# Twin angles and closure gap of cyclically twinned tin

Six sectors of a tetragonal crystal, joined by {101} twin walls along one common line, fill a full turn at a single axial ratio, $c/a=1/\sqrt3$. The same ratio closes six sectors joined by {301} walls. Below it the first arrangement leaves a gap and the second one overlaps. This page derives the twin angles, the size of the misfit, and the much smaller misfit of a ring in which both kinds of wall alternate.

## 1. Premises and conventions

**Crystal.** The β-Sn phase of the joint is modelled as a tetragonal crystal with point group 4/mmm, edges $a$, $a$, $c$, and axial ratio
$$r=\frac{c}{a},\qquad \frac13<r<1 .$$
Cartesian axes $x,y,z$ lie along [100], [010], [001]. The point group contains the inversion and the mirrors normal to $x$, $y$ and $z$. Silver-bearing phases are left out of the model.

**Twin.** Two crystals form a twin on a lattice plane if the orientation of one is the mirror image of the other in that plane, and the plane is also their common boundary, the *wall*. The reflection leaves every vector in the wall unchanged, so the two lattices match along it without strain. The statements below concern orientations, not the positions of single atoms at the wall.

**Zone.** All walls belong to the families $(h0\bar1)$ and $(h01)$ with $h=1$ or $h=3$. They contain the direction [010], which lies along $y$. All sectors meet along one line parallel to $y$, and the problem reduces to the $xz$ plane.

**Angles.** Polar angles $\chi$ in the $xz$ plane are counted from $+x$ towards $+z$. Angles are in radians unless a degree sign is written. A c-axis is a line without a sense, because the inversion makes $+c$ and $-c$ equivalent. The angle between two c-axes is therefore the one between $0$ and $\pi/2$.

**Misfit.** For a ring of sectors with total angle $\Sigma$, the misfit is
$$\delta=2\pi-\Sigma .$$
A positive $\delta$ is an open gap, a negative one an overlap.

## 2. Normal of the twin plane

The plane $(h01)$ cuts the $x$ axis at $a/h$ and the $z$ axis at $c$, and it is parallel to $y$. Its equation is
$$\frac{h\,x}{a}+\frac{z}{c}=1 .$$
The gradient of the left side is normal to the plane. After multiplication by $c$ it reads $(hr,\,0,\,1)$. Let $\theta_h$ be the angle between this normal and the c-axis. Then
$$\tan\theta_h=h\,r,\qquad \mathbf n=(\sin\theta_h,\,0,\,\cos\theta_h).$$
For the two families this gives $\theta_1=\arctan r$ and $\theta_3=\arctan 3r$. From $1/3<r<1$ it follows that $\theta_1<\pi/4<\theta_3$.

## 3. Angle between the c-axes

A reflection in the plane with unit normal $\mathbf n$ takes a vector $\mathbf v$ to $\mathbf v-2(\mathbf v\cdot\mathbf n)\mathbf n$. For the unit vector $\hat{\mathbf c}=(0,0,1)$ the scalar product is $\cos\theta_h$, so
$$\hat{\mathbf c}'=\hat{\mathbf c}-2\cos\theta_h\,\mathbf n=(-\sin2\theta_h,\,0,\,-\cos2\theta_h).$$
The two vectors satisfy $\hat{\mathbf c}\cdot\hat{\mathbf c}'=-\cos 2\theta_h$ and enclose the angle $\pi-2\theta_h$. The angle between the two lines is the smaller of $2\theta_h$ and $\pi-2\theta_h$.

For {101}, $\theta_1<\pi/4$, and the smaller one is $2\theta_1$:
$$\boxed{\varphi_1=2\arctan r=2\arctan\frac{c}{a}}$$

For {301}, $\theta_3>\pi/4$, and the smaller one is $\pi-2\theta_3$. With $\pi/2-\arctan 3r=\arctan\frac{1}{3r}$,
$$\boxed{\varphi_3=2\arctan\frac{1}{3r}=2\arctan\frac{a}{3c}}$$

The change of form between the two results comes from the choice of the acute angle. The tilt of the plane normal is $\arctan(hr)$ in both cases.

### The same angle as a rotation

In the $xz$ plane, reflection across a line at polar angle $\tau$ takes a direction $\chi$ to $2\tau-\chi$. The wall $(h0\bar1)$ has its trace at $\tau=\theta_h$, since this direction is perpendicular to the normal $(\sin\theta_h,0,-\cos\theta_h)$.

Before the wall reflection, a mirror of the crystal may be applied, because it leaves the crystal's orientation unchanged. There are two choices:

- The mirror normal to $z$ takes $\chi$ to $-\chi$. Together with the wall reflection it gives $\chi\to\chi+2\theta_h$, a rotation by $2\theta_h$ about [010].
- The mirror normal to $x$ takes $\chi$ to $\pi-\chi$. Together with the wall reflection it gives $\chi\to\chi-(\pi-2\theta_h)$, a rotation by $\pi-2\theta_h$ in the other sense.

One of these two rotations has the angle $\varphi_h$. No smaller rotation relates the two crystals: a rotation by $\omega$ turns any direction by at most $\omega$, and the c-axis has to turn by $\varphi_h$. Hence $\varphi_h$ is also the smallest misorientation angle of the twin.

## 4. The sector between two walls

The planes $(h0\bar1)$ and $(h01)$ have traces at $\chi=+\theta_h$ and $\chi=-\theta_h$. They cut the crystal into two kinds of wedge:

- a wedge of angle $2\theta_h$, bisected by the a-axis,
- a wedge of angle $\pi-2\theta_h$, bisected by the c-axis.

The acute wedge has the angle $\varphi_h$ in both families. For {101} it is bisected by the a-axis, for {301} by the c-axis. This acute wedge is the sector from which the ring is built.

The bisector matters because it lies in a mirror plane of the crystal. Reflect a sector, crystal included, across one of its walls. The image is a wedge of the same angle on the other side of the wall, filled with the twin. Its far boundary is the image of the first sector's other wall, and so it is again a plane of the same family. The step can be repeated.

The image is also a rotated copy. Let the bisector of the first sector have polar angle $\beta$, so that the wall lies at $\beta+\varphi_h/2$. The mirror along the bisector takes $\chi$ to $2\beta-\chi$ and leaves the sector unchanged. The wall reflection then gives
$$\chi\;\to\;2\left(\beta+\frac{\varphi_h}{2}\right)-(2\beta-\chi)=\chi+\varphi_h .$$
Each sector is therefore its predecessor turned by $\varphi_h$, and sector $k$ is the first sector turned by $(k-1)\varphi_h$.

## 5. Closure gap of six sectors

Six sectors take up the angle $6\varphi_h$. The misfits are
$$\boxed{\delta_1=2\pi-12\arctan r,\qquad \delta_3=2\pi-12\arctan\frac{1}{3r}}$$

**Condition for closure.** $\delta_1=0$ requires $\arctan r=\pi/6$, so $r=1/\sqrt3$. $\delta_3=0$ requires $1/(3r)=1/\sqrt3$, which is again $r=1/\sqrt3$. The arctangent is monotonic, so this root is the only one in each case.

**Signs.** To show the common factor, write $\delta_1=12\,(\pi/6-\arctan r)$ and use the tangent of a difference with $\tan(\pi/6)=1/\sqrt3$:
$$\delta_1=12\arctan\frac{1-\sqrt3\,r}{\sqrt3+r}.$$
Replacing $r$ by $1/(3r)$ and multiplying numerator and denominator by $3r$ gives
$$\delta_3=-12\arctan\frac{\sqrt3\,(1-\sqrt3\,r)}{1+3\sqrt3\,r}.$$
For $r<1/\sqrt3$ the {101} ring has a gap and the {301} ring has an overlap. For $r>1/\sqrt3$ the roles are exchanged.

**Small deviation.** Define $\varepsilon$ by $r=(1-\varepsilon)/\sqrt3$. The derivative of $\arctan r$ at $r=1/\sqrt3$ is $1/(1+\tfrac13)=\tfrac34$, and $r$ differs from $1/\sqrt3$ by $-\varepsilon/\sqrt3$. Hence
$$\delta_1=3\sqrt3\,\varepsilon+O(\varepsilon^2).$$
For the other family $1/(3r)=(1+\varepsilon)/\sqrt3+O(\varepsilon^2)$, and the same derivative gives
$$\delta_3=-3\sqrt3\,\varepsilon+O(\varepsilon^2).$$
To first order, the gap of one ring equals the overlap of the other.

## 6. What the misfit does to the orientations

**Opposite sectors.** Sector 4 is sector 1 turned by $3\varphi_h=\pi-\delta_h/2$. A turn by $\pi$ about [010] is a symmetry of the crystal, since it is the product of the mirrors normal to $x$ and $z$. What remains is a turn by $-\delta_h/2$. At closure, opposite sectors have the same orientation, and the six sectors contain three orientations. Away from closure, opposite sectors are misoriented by $|\delta_h|/2$, as long as this is less than $\pi/2$.

**The last boundary.** Suppose the ring is filled without strain by keeping five twin walls and widening or trimming the sixth sector until it meets the first. The sixth sector is the first one turned by $5\varphi_h$. The rotation that leads from it on to the first sector is
$$2\pi-5\varphi_h=\varphi_h+\delta_h .$$
If this angle lies between $0$ and $\pi/2$, it is the angle between the c-axes across the last boundary. It differs from the twin angle $\varphi_h$ by the full misfit, so this boundary is not a twin wall of the family used in the ring.

**Closure by strain.** Alternatively, let every sector be stretched by a factor $\lambda_a$ along its own a-axis in the $xz$ plane and by $\lambda_c$ along its c-axis, with one common stretch along $y$. The mirrors normal to $x$ and $z$ survive, and the geometry of sections 2 to 5 uses no other symmetry in the plane. The axial ratio becomes $r\lambda_c/\lambda_a$, so the ring closes if
$$\frac{\lambda_c}{\lambda_a}=\frac{1}{\sqrt3\,r}.$$
Both families need the same stretch ratio.

## 7. Interlaced ring with both kinds of wall

A sector may also have one {101} wall and one {301} wall. Take the wedge between the traces at $\theta_1$ and $\theta_3$. Its angle is
$$\psi=\theta_3-\theta_1=\arctan3r-\arctan r,\qquad \tan\psi=\frac{3r-r}{1+3r\cdot r}=\frac{2r}{1+3r^2}.$$

Reflect this sector across its {301} wall. The new sector has the same angle, and its far wall is the image of the {101} wall. Reflection across that wall gives a third sector, whose far wall is of type {301}. The two kinds of wall alternate.

Two successive reflections, across $\tau=\theta_3$ and then across $\tau=\theta_3+\psi$, act as
$$\chi\;\to\;2\theta_3-\chi\;\to\;2(\theta_3+\psi)-(2\theta_3-\chi)=\chi+2\psi .$$
Every second sector is thus a copy turned by $2\psi$. At $r=1/\sqrt3$ the tangent is $1/\sqrt3$ and $\psi=\pi/6$, so twelve sectors close the ring. An even number is needed for the walls to alternate all the way round.

**Number of orientations.** At closure $\theta_3=\pi/3$. The first sector has its c-axis at $\pi/2$, and the second at $2\pi/3-\pi/2=\pi/6$. The third is the first turned by $\pi/3$, with its c-axis at $5\pi/6$. Further turns by $\pi/3$ carry this set of three lines into itself. The twelve sectors again contain three orientations, now interlaced more finely.

**Misfit.** For general $r$ the twelve sectors leave
$$\delta_m=2\pi-12\,(\arctan3r-\arctan r).$$
Inserting $\arctan 3r=\pi/2-\arctan\frac1{3r}$ gives
$$\delta_m=12\arctan r+12\arctan\frac{1}{3r}-4\pi,$$
which is
$$\boxed{\delta_m=-(\delta_1+\delta_3)}$$
The first-order terms of section 5 cancel in this sum.

**Sign.** From $(1-\sqrt3\,r)^2\ge0$ follows $1+3r^2\ge2\sqrt3\,r$, hence $\tan\psi\le1/\sqrt3$ and $\psi\le\pi/6$. The interlaced ring has $\delta_m\ge0$: it never overlaps, and it closes at $r=1/\sqrt3$ alone.

**Size.** Put $\sqrt3\,r=e^{-u}$. Then
$$\tan\psi=\frac{1}{\sqrt3}\,\frac{2\sqrt3\,r}{1+3r^2}=\frac{1}{\sqrt3\,\cosh u}=\frac{1}{\sqrt3}\left(1-\frac{u^2}{2}\right)+O(u^4).$$
The derivative of the arctangent at $1/\sqrt3$ is $\tfrac34$, so
$$\psi=\frac{\pi}{6}-\frac{\sqrt3}{8}u^2+O(u^4).$$
Since $u=-\ln(1-\varepsilon)=\varepsilon+O(\varepsilon^2)$,
$$\delta_m=\frac{3\sqrt3}{2}\,\varepsilon^2+O(\varepsilon^3).$$
The misfit of the interlaced ring is of second order in the deviation from the closing ratio, while that of either six-sector ring is of first order.

The curves of the two six-sector rings cross zero in opposite directions at $r=1/\sqrt3$, whereas that of the interlaced ring only touches zero there. Plotted are the full misfits $\delta_1$, $\delta_3$ and $\delta_m$, in degrees, against the axial ratio $r$.

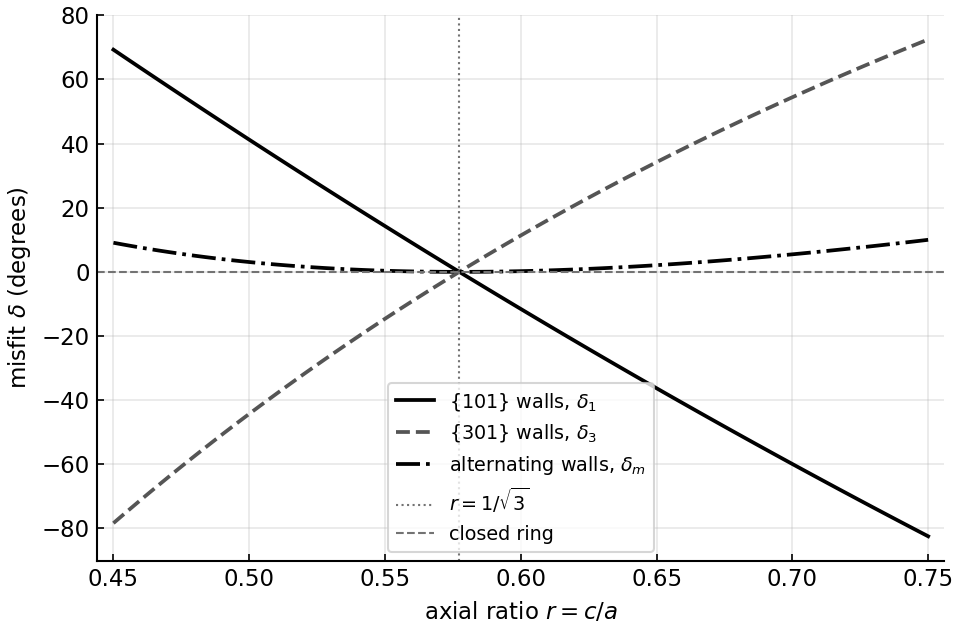

## 8. Sensitivity to the axial ratio

Differentiating the boxed misfits of section 5 gives
$$\frac{d\delta_1}{dr}=-\frac{12}{1+r^2},\qquad \frac{d\delta_3}{dr}=\frac{36}{1+9r^2}.$$
The second result uses $\frac{d}{dr}\arctan\frac{1}{3r}=-\frac{3}{1+9r^2}$. These derivatives convert a small change of $r$ into a change of the misfit.

## 9. Illustration: twins in a small Sn-Ag bump

Model the bump as a sphere of radius 25 µm whose tin phase has the assumed axial ratio $r=$ 0.55. The common [010] line of the sectors passes through the centre. The results below belong to this model.

The ratio lies below $1/\sqrt3=$ 0.5774, with $\varepsilon=$ 0.0474. The {101} ring must have a gap and the {301} ring an overlap.

| Ring | Sector angle | Sectors | Misfit $\delta$ |
|---|---|---|---|
| {101} walls | 57.6° | 6 | 14.3° |
| {301} walls | 62.4° | 6 | -14.6° |
| alternating walls | 29.97° | 12 | 0.35° |

In the first two rows the sector angle is also the angle between the c-axes across a wall. Each of these misfits is smaller in magnitude than half a sector, so adding or removing one sector would make it larger. Six is the best number for both families.

The first-order formula $3\sqrt3\,\varepsilon$ gives 14.1° for the {101} gap. A rise of $r$ by 0.01 changes $\delta_1$ by -5.3° and $\delta_3$ by 5.5° according to the derivatives of section 8.

On the surface of the bump, the gap is widest on the great circle perpendicular to the common line, where its arc length is $R\,\delta$ for a sphere of radius $R$. It is 6.23 µm for the {101} ring and 0.153 µm for the interlaced ring. The open wedge of the {101} ring takes up the fraction $\delta_1/2\pi$ of the sphere, or 3.96 percent.

If the {101} ring is filled without strain by widening its sixth sector, the c-axes across the last boundary meet at 71.9° instead of 57.6°. Opposite sectors that keep their orientation in the chain are misoriented by 7.1°. Closing the ring by homogeneous strain instead would take a stretch ratio $\lambda_c/\lambda_a=$ 1.050.